# Which phonons broaden an exciton line?

Here is a model semiconductor with round parameters: 30 meV LO phonons, and golden-rule widths for an exciton at rest. The temperature-independent width $\Gamma_0$, from defects and radiative decay, is put in by hand.

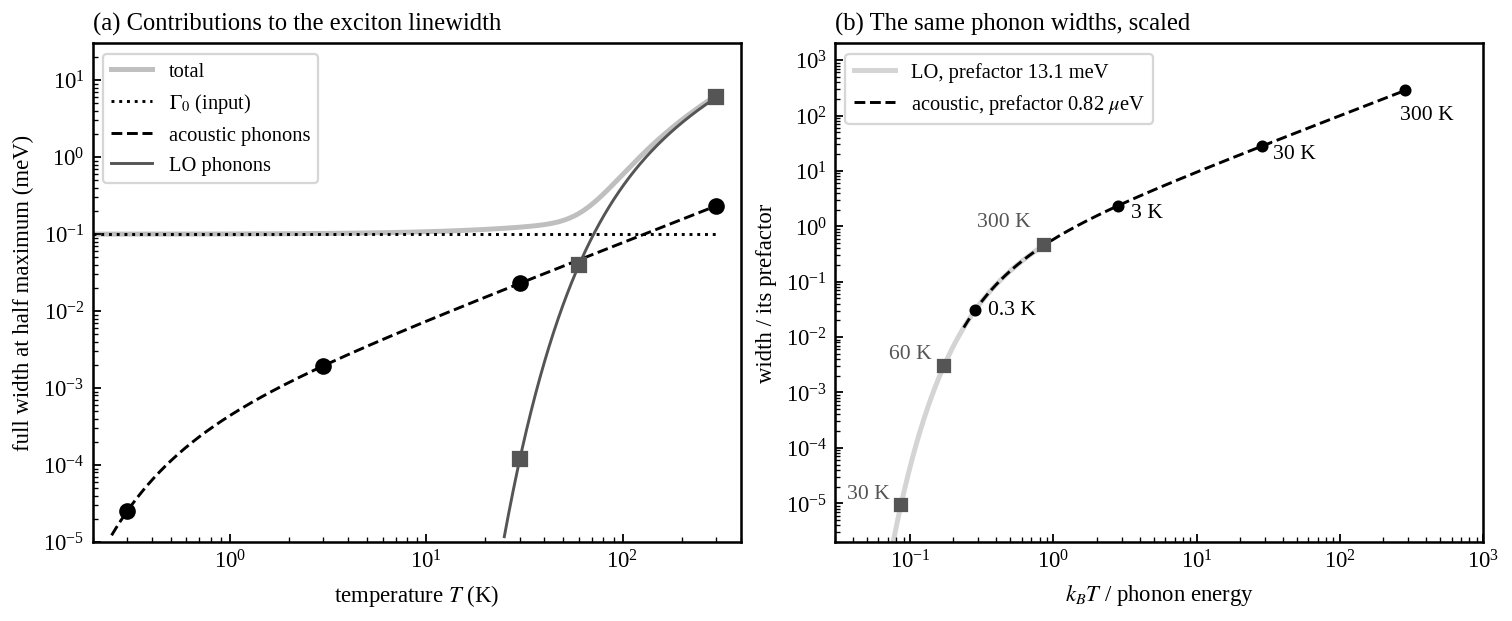

Start in panel (a), where the dashed acoustic curve meets the thin LO curve. Both are still below the dotted line. So acoustic phonons are never the largest contribution here: $\Gamma_0$ leads on the cold side, and LO phonons have taken over before the acoustic width reaches $\Gamma_0$. Now read the height of that meeting point. A cleaner sample, with $\Gamma_0$ below that value, would open a window in which acoustic phonons lead.

At 300 K, go to panel (b). Both widths follow the same Bose function, so the height is the phonon occupation. Compare the two 300 K markers: the acoustic mode is about 620 times more occupied. But its prefactor is 16,000 times smaller, so LO broadening still wins by a factor of about 26.

These curves assume sharp final energies. Estimates that include the line's own width shift the phonon terms by up to about 20%, too little to change who leads at room temperature.